# Geometric variability of the staircase-programmed threshold

When floating-gate cells finish the same staircase pulse at the same tunnel field, their thresholds differ through the length $t+ur$. Here $t$ is the tunnel oxide thickness, $u$ the equivalent oxide thickness of the interpoly dielectric, and $r$ the ratio of tunnel area to interpoly area. For independent variations with standard deviations $s_t$, $s_u$, $s_r$, the first-order threshold variance is

$$
s_V^2=(E-E_r)^2\left[s_t^2+r^2s_u^2+u^2s_r^2\right],
$$

where $E$ is the tunnel oxide field at the end of the pulse and $E_r$ is the field in the same oxide when the cell is read at threshold. The derivation below starts from charge balance on the floating gate. It then connects $s_r$ to the floating-gate height and works out what changes when the tunnel field responds to the geometry.

## 1. Conventions and premises

Potentials are measured from the grounded source. The field in the tunnel oxide is positive when it points from the floating gate to the channel, which is the direction that drives electrons from the channel into the floating gate. The floating-gate charge $Q$ carries its sign, so stored electrons make it negative.

The premises are:

1. **Two couplings.** The floating gate couples to the channel through area $A_t$ and to the control gate through area $A_p$. Both capacitors are treated as planar. Coupling to source, drain and neighbouring cells is left out of the model.
2. **Clean dielectrics.** Neither dielectric holds charge, and no current crosses the interpoly dielectric.
3. **Equivalent thickness.** With $\varepsilon$ the permittivity of the tunnel oxide, the interpoly capacitance is $C=\varepsilon A_p/u$. This equation defines $u$.
4. **Gates.** Both gates are equipotential and made of the same material, so no contact potential stands between them.
5. **Channel.** The floating-gate potential is $V_F=Et+\varphi$, where $\varphi$ collects the surface potential of the channel and the contact potential between channel and floating gate. It has the value $\varphi_p$ during programming and $\varphi_r$ at the read threshold, and both values are common to all cells.
6. **Threshold criterion.** The cell is at threshold when the semiconductor sheet charge reaches a set value $-\sigma_r$, common to all cells. There is no charge at the oxide interface.
7. **Retention between pulses.** $Q$ changes during program pulses and stays constant between them and during reading.
8. **Common field.** All cells end the pulse considered at the same tunnel field $E$. Section 6 replaces this premise by a tunnelling law.

The area ratio is $r=A_t/A_p$.

## 2. Charge on the floating gate

Gauss's law for a surface around the floating gate adds the flux into the tunnel oxide to the flux into the interpoly dielectric. With control-gate voltage $V_G$,

$$
Q=\varepsilon A_tE+C\,(V_F-V_G). \tag{1}
$$

The first term can be written with the same prefactor $C$ as the second, because

$$
\frac{\varepsilon A_t}{C}=\frac{\varepsilon A_t\,u}{\varepsilon A_p}=ur .
$$

Inserting this and $V_F=Et+\varphi$ into (1) gives

$$
Q=C\left[(t+ur)E+\varphi-V_G\right]. \tag{2}
$$

The combination

$$
g=t+ur
$$

is a length. At constant $Q$ and $\varphi$, equation (2) shows that a gate-voltage change $\delta V_G$ changes the tunnel field by $\delta V_G/g$. The length $g$ therefore converts between gate voltage and tunnel field.

## 3. Threshold after a given pulse

Let the pulse have amplitude $V_P$. At its end the field is $E$, and (2) reads

$$
Q=C\left[gE+\varphi_p-V_P\right]. \tag{3}
$$

The cell is then read. At threshold the control gate stands at $V_T$. Gauss's law at the channel relates the tunnel oxide field to the sheet charge:

$$
\varepsilon E_r=\sigma_r .
$$

Since $\sigma_r$ and $\varepsilon$ are common to all cells, $E_r$ does not depend on $t$, $u$ or $r$. Equation (2) at threshold becomes

$$
Q=C\left[gE_r+\varphi_r-V_T\right]. \tag{4}
$$

By premise 7 the charge in (3) and (4) is the same. Equating the brackets and solving for $V_T$ gives

$$
V_T=V_P-(E-E_r)(t+ur)-(\varphi_p-\varphi_r). \tag{5}
$$

The geometry enters through the middle term. Its prefactor is the change of field between programming and reading,

$$
F=E-E_r .
$$

The read field belongs in this prefactor because, by (4), the threshold voltage contains the term $gE_r$. For a threshold criterion with $\sigma_r=0$, the prefactor reduces to $E$.

Equation (5) also gives the staircase rule. If two successive pulses end at the same field and their amplitudes differ by $\Delta V$, the remaining terms cancel in the difference and $V_T$ rises by $\Delta V$.

## 4. Variance at fixed field

Write the thickness and ratio of one cell as $t+\delta t$, $u+\delta u$, $r+\delta r$. From here on $t$, $u$, $r$ denote mean values, and the deviations have zero mean. With $V_P$, $F$, $\varphi_p$ and $\varphi_r$ common to all cells, (5) gives

$$
\delta V_T=-F\left[\delta t+r\,\delta u+u\,\delta r+\delta u\,\delta r\right]. \tag{6}
$$

Let the three deviations be independent. The mean of $\delta u\,\delta r$ is then the product of two zero means, so $\delta V_T$ has zero mean and its variance is the mean of its square.

Squaring the bracket produces four squares and six cross terms. Each cross term contains at least one deviation to the first power, multiplied by factors independent of it. Its mean therefore vanishes. For example,

$$
\langle \delta u\cdot\delta u\,\delta r\rangle=\langle\delta u^2\rangle\langle\delta r\rangle=0 .
$$

The last square has the mean $\langle\delta u^2\rangle\langle\delta r^2\rangle=s_u^2s_r^2$. Hence

$$
\langle\delta V_T^2\rangle=F^2\left[s_t^2+r^2s_u^2+u^2s_r^2+s_u^2s_r^2\right]. \tag{7}
$$

This holds for any independent distributions with finite variances. The last term is of fourth order in the deviations, while the other three are of second order. Keeping second order gives

$$
\boxed{\,s_V^2=F^2\left[s_t^2+r^2s_u^2+u^2s_r^2\right],\qquad F=E-E_r\,} \tag{8}
$$

The weights follow from the derivatives of $g=t+ur$. A deviation of $t$ enters with weight 1, a deviation of $u$ with weight $r$, and a deviation of the dimensionless ratio $r$ with weight $u$.

## 5. From floating-gate height to area ratio

Consider a floating gate of width $W$, length $L$ and height $h$. The channel lies under its bottom face. The control gate covers the top face and both sidewalls over the full height. Then

$$
A_t=WL,\qquad A_p=(W+2h)L,\qquad r=\frac{W}{W+2h}. \tag{9}
$$

The length cancels. Let $W$ be the same in all cells, so that $r$ varies through $h$. Differentiation gives

$$
\frac{dr}{dh}=-\frac{2W}{(W+2h)^2}.
$$

Since $1-r=2h/(W+2h)$, the product $r(1-r)$ equals $2hW/(W+2h)^2$. Therefore

$$
\frac{dr}{dh}=-\frac{r(1-r)}{h},\qquad s_r=r(1-r)\,\frac{s_h}{h} \tag{10}
$$

to first order in $s_h$. The height contribution to the threshold spread is

$$
s_{V,h}=F\,u\,r(1-r)\,\frac{s_h}{h}. \tag{11}
$$

Two consequences follow for $F>0$:

- A taller floating gate has a smaller $r$, hence a smaller $g$, and by (5) a higher threshold after the same pulse.
- At given $F$, $u$ and relative height spread, (11) is largest where $r(1-r)$ is largest. This occurs at $r=1/2$, or $2h=W$, where the two sidewalls together have the same area as the top face.

## 6. When the tunnel field responds to the geometry

Premise 8 can be replaced by a dynamical one. Let the injected current density have magnitude

$$
J=J_0\,e^{E/b}
$$

over the range of fields crossed during a pulse, with $J_0$ and $b>0$ common to all cells. Let the staircase have steps $\Delta V>0$ and rectangular pulses of duration $\tau_p$.

**Within a pulse.** Electron injection lowers the charge at the rate $dQ/d\tau=-A_tJ$. At constant gate voltage, (2) gives $dQ/d\tau=Cg\,dE/d\tau$. With $A_t/C=ur/\varepsilon$,

$$
\frac{dE}{d\tau}=-\frac{ur}{\varepsilon g}\,J_0\,e^{E/b}.
$$

Define $y=e^{-E/b}$. Its rate of change is

$$
\frac{dy}{d\tau}=-\frac{y}{b}\frac{dE}{d\tau}=\frac{urJ_0}{\varepsilon gb},
$$

because $y\,e^{E/b}=1$. The right side is constant, so $y$ grows during one pulse by

$$
\lambda=\frac{urJ_0\tau_p}{\varepsilon gb}.
$$

**From pulse to pulse.** The charge is unchanged between pulses while the amplitude rises by $\Delta V$. By (2), the next pulse starts at a field higher by $\Delta V/g$ than the previous end field. This multiplies $y$ by $q=e^{-x}$, with $x=\Delta V/(bg)$. The values at the pulse ends obey

$$
y_{n+1}=q\,y_n+\lambda .
$$

The fixed point is $y_*=\lambda/(1-q)$. The distance from it shrinks by the factor $q<1$ at every pulse, so the end field converges to

$$
E_*=b\ln\frac{1-q}{\lambda}
=b\ln\frac{(1-e^{-x})\,\varepsilon bg}{urJ_0\tau_p}. \tag{12}
$$

**Response to geometry.** Let $p=ur$, so that $g=t+p$, and define

$$
w=\frac{x}{e^x-1}.
$$

Since $x$ is proportional to $1/g$, its differential is $dx=-x\,dg/g$. Hence $d\ln(1-e^{-x})=dx/(e^x-1)=-w\,dg/g$. The differential of (12) is

$$
\delta E_*=b\left[(1-w)\frac{\delta g}{g}-\frac{\delta p}{p}\right].
$$

With $F=E_*-E_r$, equation (5) gives $\delta V_T=-F\,\delta g-g\,\delta E_*$. Inserting $\delta g=\delta t+\delta p$ and $g/p=1+t/p$ yields

$$
\delta V_T=-a_t\,\delta t-a_p\,(r\,\delta u+u\,\delta r), \tag{13}
$$

$$
a_t=F+b(1-w),\qquad a_p=F-b\left(w+\frac{t}{ur}\right).
$$

For independent deviations the first-order variance becomes

$$
s_V^2=a_t^2s_t^2+a_p^2\left(r^2s_u^2+u^2s_r^2\right). \tag{14}
$$

For $x>0$ the inequality $e^x>1+x$ gives $0<w<1$. Thus $a_t>F$ and $a_p<F$. At fixed mean geometry, let $b\to0$ while $J_0$ is adjusted to hold $E_*$. Both corrections then vanish, because $w$ stays between 0 and 1. Equation (14) turns into (8), so the common-field result is the limit of an infinitely steep tunnelling law.

## 7. Numerical illustration: height variation of 5 percent

Take a model cell array in which the floating-gate height has a relative standard deviation of 5 percent. The cell dimensions, fields and other spreads are assumed parameters, so the results belong to this model:

| Assumed quantity | Value |
|---|---|
| Tunnel oxide thickness $t$ | 8 nm |
| Interpoly equivalent thickness $u$ | 12 nm |
| Floating-gate width $W$ | 40 nm |
| Mean floating-gate height $h$ | 40 nm |
| Tunnel field at pulse end $E$ | 1.0 V/nm |
| Read field $E_r$ | 0.1 V/nm |
| Spread $s_t$ | 0.1 nm |
| Spread $s_u$ | 0.2 nm |

**Area ratio.** Equation (9) gives $r=$ 0.333, and (10) gives $s_r=$ 0.0111. The conversion length is $g=$ 12 nm, and the field change is $F=$ 0.900 V/nm.

**Contributions at fixed field.** The three terms of (8) give these standard deviations:

| Source | Expression | Threshold spread |
|---|---|---|
| Tunnel oxide thickness | $F s_t$ | 90 mV |
| Interpoly thickness | $F r s_u$ | 60 mV |
| Floating-gate height | $F u s_r$ | 120 mV |

Adding the squares gives $s_V=$ 162 mV. The height variation is the largest contribution and supplies 55.2 percent of the variance.

The threshold spread at fixed field and its three contributions are plotted against the mean floating-gate height $h$, with the relative height spread held at 5 percent and the other assumed quantities as in the table. The height contribution peaks at $2h=W$ and falls off on both sides. The interpoly contribution decreases steadily as the gate gets taller, while the tunnel oxide contribution stays constant.

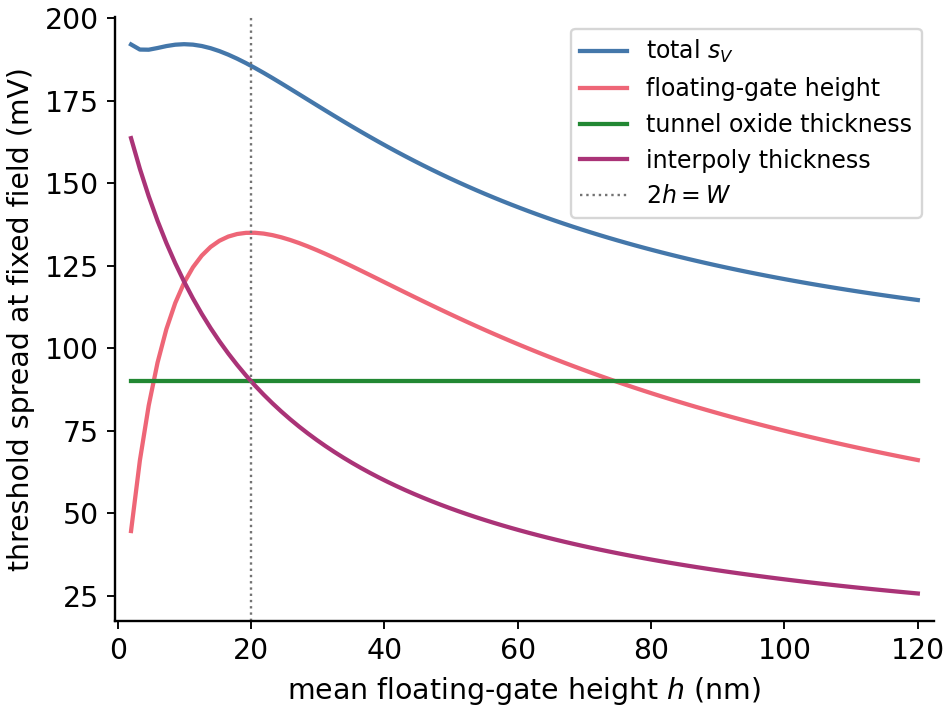

**Check of the first-order steps.** Let the height follow a Gaussian distribution, truncated at six standard deviations on either side. Averaging the full function $r(h)$ from (9) and using (7) with its fourth-order term gives 162 mV. This agrees with the first-order total within 1 percent.

**With field response.** Assume a tunnelling slope $b=$ 0.04 V/nm and staircase steps of 0.5 V, with $J_0\tau_p$ set so that the mean cell settles at the field $E$ in the table. Then $w=$ 0.568, $a_t=$ 0.917 V/nm and $a_p=$ 0.797 V/nm. Equation (14) gives $s_V=$ 150 mV, below the fixed-field value. The height contribution $a_pus_r$ is now 106 mV.